# Thermomass heat equation and thermal Mach number in a Joule-heated nanotube

Fourier's law ties the heat flux to the local temperature gradient alone. The thermomass model treats heat as a compressible gas with its own mass, drift and pressure, so that the flux also obeys a momentum balance. This balance gives a relaxation time, a thermal wave speed and a thermal Mach number, and it limits the Joule power that a nanotube can pass to its contacts in a smooth steady state.

## 1. Premises and conventions

A single-wall carbon nanotube is modelled as a one-dimensional continuum along $x$, with constant cross-section and no heat loss through its side. The lattice is at rest. A positive heat flux $q$ points towards larger $x$.

| Symbol | Meaning |
|---|---|
| $\rho$, $c$ | mass density and specific heat of the tube, both constant |
| $T$, $q$ | temperature and heat flux per area |
| $S$ | Joule heat per volume and time |
| $\kappa$ | Fourier conductivity |
| $\gamma$ | Grüneisen constant |
| $c_0$ | speed of light |

The model rests on six premises.

1. **Energy.** The thermal energy per volume is $\varepsilon=\rho cT$, with its zero at $T=0$.
2. **Mass.** By mass–energy equivalence this energy has the mass density $\rho_h=\rho cT/c_0^2$, called the thermomass density.
3. **Drift.** Heat is carried by a drift of the thermomass at velocity $u$, so that $q=\varepsilon u$ and
$$u=\frac{q}{\rho cT}.$$
4. **Pressure.** The Grüneisen equation of state has the form "pressure equals $\gamma$ times density times thermal energy per mass". The model applies this form to the thermomass:
$$p_h=\gamma\rho_h cT=\frac{\gamma\rho c^2T^2}{c_0^2}.$$
5. **Friction.** The lattice exerts on the thermomass a force per volume $-\rho_h u/\tau$. The time $\tau$ may depend on $T$ but not on $q$.
6. **Joule source.** Joule heating adds thermal energy without net drift momentum.

Premises 4 and 5 are constitutive assumptions of the model.

## 2. The two balances

**Energy.** In a slice between $x$ and $x+dx$, the stored energy changes through the difference of the fluxes at its two faces and through the source. Per volume,
$$\rho c\,\frac{\partial T}{\partial t}+\frac{\partial q}{\partial x}=S. \tag{1}$$

**Momentum.** The momentum per volume is $\rho_h u$. Drift carries it through a face at the rate $\rho_h u^2$ per area, and the pressure adds $p_h$. With the friction force, the balance of the slice reads
$$\frac{\partial(\rho_h u)}{\partial t}+\frac{\partial}{\partial x}\left(\rho_h u^2+p_h\right)=-\frac{\rho_h u}{\tau}.$$

The premises give $\rho_h u=q/c_0^2$ and $\rho_h u^2=q^2/(\rho cT\,c_0^2)$. Every term therefore contains $1/c_0^2$, and multiplication by $c_0^2$ removes it:
$$\frac{\partial q}{\partial t}+\frac{\partial}{\partial x}\left(\frac{q^2}{\rho cT}+\gamma\rho c^2T^2\right)=-\frac{q}{\tau}. \tag{2}$$

The speed of light thus drops out of the heat equation.

## 3. Relaxation time from the Fourier limit

The product and chain rules turn (2) into
$$\frac{\partial q}{\partial t}+\frac{2q}{\rho cT}\frac{\partial q}{\partial x}-\frac{q^2}{\rho cT^2}\frac{\partial T}{\partial x}+2\gamma\rho c^2T\,\frac{\partial T}{\partial x}=-\frac{q}{\tau}. \tag{3}$$

Consider a steady state without source. Then $\partial q/\partial t=0$, and (1) gives $\partial q/\partial x=0$. For a weak flux the term in $q^2$ is of higher order than those linear in $q$ and $\partial T/\partial x$, which leaves
$$q=-2\gamma\rho c^2T\,\tau\,\frac{\partial T}{\partial x}.$$

This must be Fourier's law $q=-\kappa\,\partial T/\partial x$. Comparison fixes the relaxation time:
$$\boxed{\tau=\frac{\kappa}{2\gamma\rho c^2T}} \tag{4}$$

## 4. Thermomass heat equation

Multiply (3) by $\tau$. By (4), the pressure term becomes $\kappa\,\partial T/\partial x$. The other gradient term has the coefficient
$$\frac{\tau q^2}{\rho cT^2}=\kappa\,\frac{q^2}{2\gamma\rho^2c^3T^3}.$$

This suggests the abbreviation
$$M^2=\frac{q^2}{2\gamma\rho^2c^3T^3}, \tag{5}$$
whose meaning follows in Section 5. Finally, (1) replaces $\partial q/\partial x$ by $S-\rho c\,\partial T/\partial t$. The result is the thermomass heat equation
$$\boxed{\tau\frac{\partial q}{\partial t}-\frac{2\tau q}{T}\frac{\partial T}{\partial t}+q\left(1+\frac{2\tau S}{\rho cT}\right)=-\kappa\,(1-M^2)\,\frac{\partial T}{\partial x}} \tag{6}$$

The first term is the inertia of the flux. The second and the source term come from the gradient of the drift momentum flux $\rho_h u^2$ along the tube, and so does $M^2$.

## 5. Wave speed and thermal Mach number

**Small disturbances.** Let $S=0$, and let $T=T_b+\theta$ with a uniform background $T_b$ and no background flux. To first order in $\theta$ and $q$, (1) and (6) become
$$\rho c\,\frac{\partial\theta}{\partial t}+\frac{\partial q}{\partial x}=0,\qquad \tau\frac{\partial q}{\partial t}+q+\kappa\frac{\partial\theta}{\partial x}=0,$$
with $\tau$ and $\kappa$ taken at $T_b$. Differentiate the second equation with respect to $x$, insert $\partial q/\partial x$ from the first, and divide by $-\rho c\tau$:
$$\frac{\partial^2\theta}{\partial t^2}+\frac1\tau\frac{\partial\theta}{\partial t}=a^2\frac{\partial^2\theta}{\partial x^2},\qquad a^2=\frac{\kappa}{\rho c\tau}.$$

With (4), the speed is
$$\boxed{a=\sqrt{2\gamma cT}} \tag{7}$$
taken at $T=T_b$. A plane wave $\theta\propto e^{i(kx-\omega t)}$ with real $k$ requires $\omega^2+i\omega/\tau=a^2k^2$, so
$$\omega=-\frac{i}{2\tau}\pm\sqrt{a^2k^2-\frac{1}{4\tau^2}}.$$

For $k>1/(2a\tau)$ the disturbance travels as a damped wave whose amplitude falls as $e^{-t/(2\tau)}$. Its phase speed tends to $a$ for large $k$.

**Disturbances on a drifting background.** Written with $\varepsilon=\rho cT$, the fluxes in (1) and (2) are $q$ and $q^2/\varepsilon+\gamma\varepsilon^2/\rho$. Their derivatives with respect to $(\varepsilon,q)$ form the matrix
$$J=\begin{pmatrix}0&1\\ a^2-u^2&2u\end{pmatrix},$$
because $q/\varepsilon=u$ and $2\gamma\varepsilon/\rho=2\gamma cT=a^2$. The eigenvalues $\lambda$ of $J$ are the characteristic speeds. They obey
$$(\lambda-u)^2=a^2,\qquad \lambda=u\pm a.$$

Signals thus run at speed $a$ relative to the drifting heat. The ratio of the two speeds is
$$\frac{u^2}{a^2}=\frac{q^2}{\rho^2c^2T^2}\,\frac{1}{2\gamma cT}=M^2.$$

The quantity in (5) is therefore the square of a thermal Mach number $M=|u|/a$. For $M<1$ one characteristic runs against the drift. At $M=1$ its speed is zero.

## 6. Steady flux in an unheated section

In a steady section with $S=0$, the flux is uniform by (1), and (6) reduces to
$$\boxed{q=-\kappa\,(1-M^2)\,\frac{dT}{dx}} \tag{8}$$

For $0<M<1$ a given flux needs a steeper gradient than Fourier's law predicts. The ratio of flux to negative gradient is $\kappa(1-M^2)$, although $\kappa$ itself has not changed.

To see the choking, let $\kappa$ be constant and $q>0$, and define the temperature at which $M=1$:
$$T_*=\left(\frac{q^2}{2\gamma\rho^2c^3}\right)^{1/3},\qquad M^2=\left(\frac{T_*}{T}\right)^3.$$

The section starts at $x=0$ with $T=T_h>T_*$. Equation (8) makes $T$ fall along $x$, so $M$ rises. Separating the variables and integrating down to $T_*$ gives the distance at which $M=1$ is reached:
$$L_*=\frac{\kappa}{q}\int_{T_*}^{T_h}\left(1-\frac{T_*^3}{T^3}\right)dT=\frac{\kappa}{q}\left(T_h-\frac32T_*+\frac{T_*^3}{2T_h^2}\right). \tag{9}$$

This distance is finite. As $x$ approaches $L_*$, the factor $1-M^2$ tends to zero at fixed $q$, so the gradient diverges. A section longer than $L_*$ has no smooth steady solution with the same $T_h$ and $q$. This is thermal choking.

## 7. Steady tube with Joule heating

In a heated tube the flux varies along $x$, and the source term in (6) must be kept. Let the tube have length $2\ell$, with its centre at $x=0$. The source $S$ and the conductivity $\kappa$ are constant, and both ends are held at $T_e$. By symmetry $q(0)=0$, so (1) gives $q=Sx$.

With (4), the source term can be written as
$$\frac{2\tau S}{\rho cT}=\frac{A}{T^2},\qquad A=\frac{\kappa S}{\gamma\rho^2c^3}. \tag{10}$$

The steady form of (6) is then
$$Sx\left(1+\frac{A}{T^2}\right)=-\kappa(1-M^2)\frac{dT}{dx}. \tag{11}$$

**Solution.** Take $X=x^2$ as a function of $T$ on the half $x>0$. Then $x\,dx/dT=\tfrac12\,dX/dT$. Equations (5) and (10) give $\kappa M^2=SAX/(2T^3)$. Multiplying (11) by $(2/S)\,dx/dT$ leads to an equation linear in $X$:
$$\left(1+\frac{A}{T^2}\right)\frac{dX}{dT}-\frac{A}{T^3}X=-\frac{2\kappa}{S}.$$

Division by $1+A/T^2$ gives $X$ the coefficient
$$-\frac{A}{T(T^2+A)}=-\frac1T+\frac{T}{T^2+A}.$$

Its integral is $-\ln T+\tfrac12\ln(T^2+A)$, so the integrating factor is $\sqrt{T^2+A}/T$. Hence
$$\frac{d}{dT}\left(X\,\frac{\sqrt{T^2+A}}{T}\right)=-\frac{2\kappa}{S}\,\frac{T}{\sqrt{T^2+A}}.$$

Let $T_0$ be the temperature at the centre, where $X=0$. Integration from $T_0$ to $T$ yields the profile
$$x^2=\frac{2\kappa T}{S}\left(\sqrt{\frac{T_0^2+A}{T^2+A}}-1\right). \tag{12}$$

For $A=0$ this is the Fourier parabola $T=T_0-Sx^2/(2\kappa)$.

**Centre temperature.** Put $x=\ell$ and $T=T_e$ in (12) and solve for $T_0$. With the Fourier centre temperature $T_F=T_e+S\ell^2/(2\kappa)$, the square root in (12) equals $T_F/T_e$, so
$$T_0^2=(T_e^2+A)\frac{T_F^2}{T_e^2}-A.$$

Rearranged, this is
$$\boxed{T_0^2=T_F^2+A\left(\frac{T_F^2}{T_e^2}-1\right)} \tag{13}$$

Since $T_F>T_e$ and $A>0$, the centre is hotter than Fourier's law predicts.

**Choking limit.** Inserting (12) into $M^2=SAX/(2\kappa T^3)$ gives
$$M^2=\frac{A}{T^2}\left(\sqrt{\frac{T_0^2+A}{T^2+A}}-1\right).$$

This is zero at $T_0$. It grows as $T$ falls and has no upper bound for $T\to0$, so it passes through 1. From (11),
$$\left(1+\frac{A}{T^2}\right)\frac{dX}{dT}=-\frac{2\kappa}{S}(1-M^2).$$

The distance from the centre therefore grows with falling $T$ until $M=1$, where $X$ has its maximum. A smooth profile from the centre to the contact thus needs $M\le1$ at the end, with a finite end gradient for $M<1$.

Let $A_c$ be the cross-section and $P$ the total Joule power. Each end carries $P/2$, so its flux is $q_e=P/(2A_c)$. Setting $M=1$ at $T_e$ in (5) gives the largest power:
$$P_*=2A_c\sqrt{2\gamma\rho^2c^3T_e^3},\qquad M_e=\frac{P}{P_*}. \tag{14}$$

In this model $P_*$ depends neither on $\kappa$ nor on the tube length.

## 8. Numerical illustration

A model nanotube interconnect of length 4000 nm lies between contacts that hold its ends at 300 K. It carries a current of 5 × 10⁻⁶ A with a voltage drop of 0.1 V spread evenly along the tube.

All tube parameters are assumed:

- diameter 2 nm and wall thickness 0.3 nm, with the cross-section defined as $A_c=\pi\times$ diameter $\times$ thickness;
- density 2000 kg/m³ and specific heat 700 J/(kg K);
- Grüneisen constant 1.5 and conductivity 2000 W/(m K).

**Power and flux.** The Joule power is the product of current and voltage, $P=$ 5.00 × 10⁻⁷ W. The cross-section is 1.88 nm², so the source is $S=$ 6.63 × 10¹⁶ W/m³. The flux at each end is $q_e=$ 1.33 × 10¹¹ W/m².

**Time and speeds at the end.** Equation (4) gives $\tau=$ 2.27 ns, and (7) gives $a=$ 794 m/s. The drift is $u=$ 316 m/s. The Mach number is therefore $M_e=$ 0.398, with $M_e^2=$ 0.158. The end is below choking, which by (14) would occur at $P_*=$ 1.26 × 10⁻⁶ W.

**Gradient at the end.** The source term is $A/T_e^2=$ 0.716. By (11), the end gradient exceeds the Fourier gradient for the same flux by the factor
$$\frac{1+A/T_e^2}{1-M_e^2},$$
which equals 2.04.

**Centre temperature.** Fourier's law gives $T_F=$ 366 K. The thermomass result (13) gives $T_0=$ 407 K. The temperature rise above the contacts is thus 107 K instead of 66.3 K for this model tube.

The gap between the thermomass and Fourier centre temperatures widens steadily as the Joule power rises towards the choking limit. The curves show $T_0$ from (13) and $T_F$ against $P/P_*$, with the ends held at 300 K, the tube length at 4000 nm and all tube parameters as above; the vertical line marks the power of the model tube. At $P=P_*$ the centre temperature is still finite, at 669 K compared with 467 K from Fourier's law.

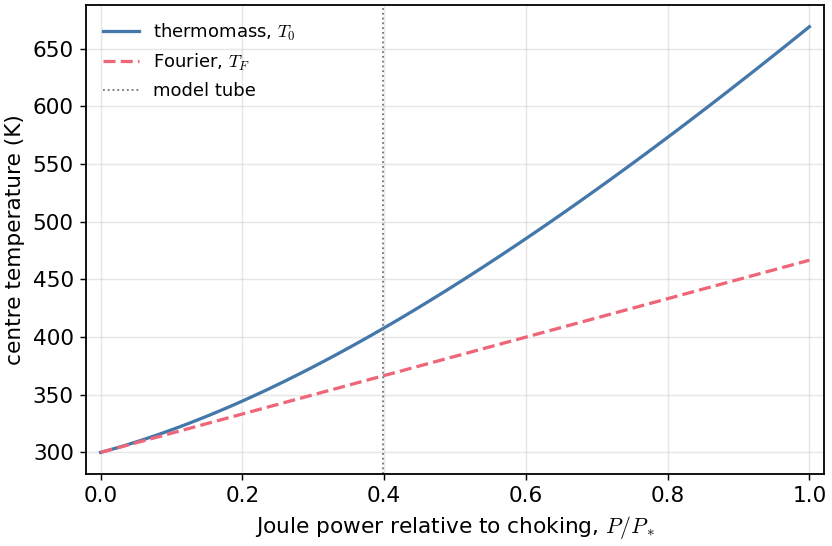

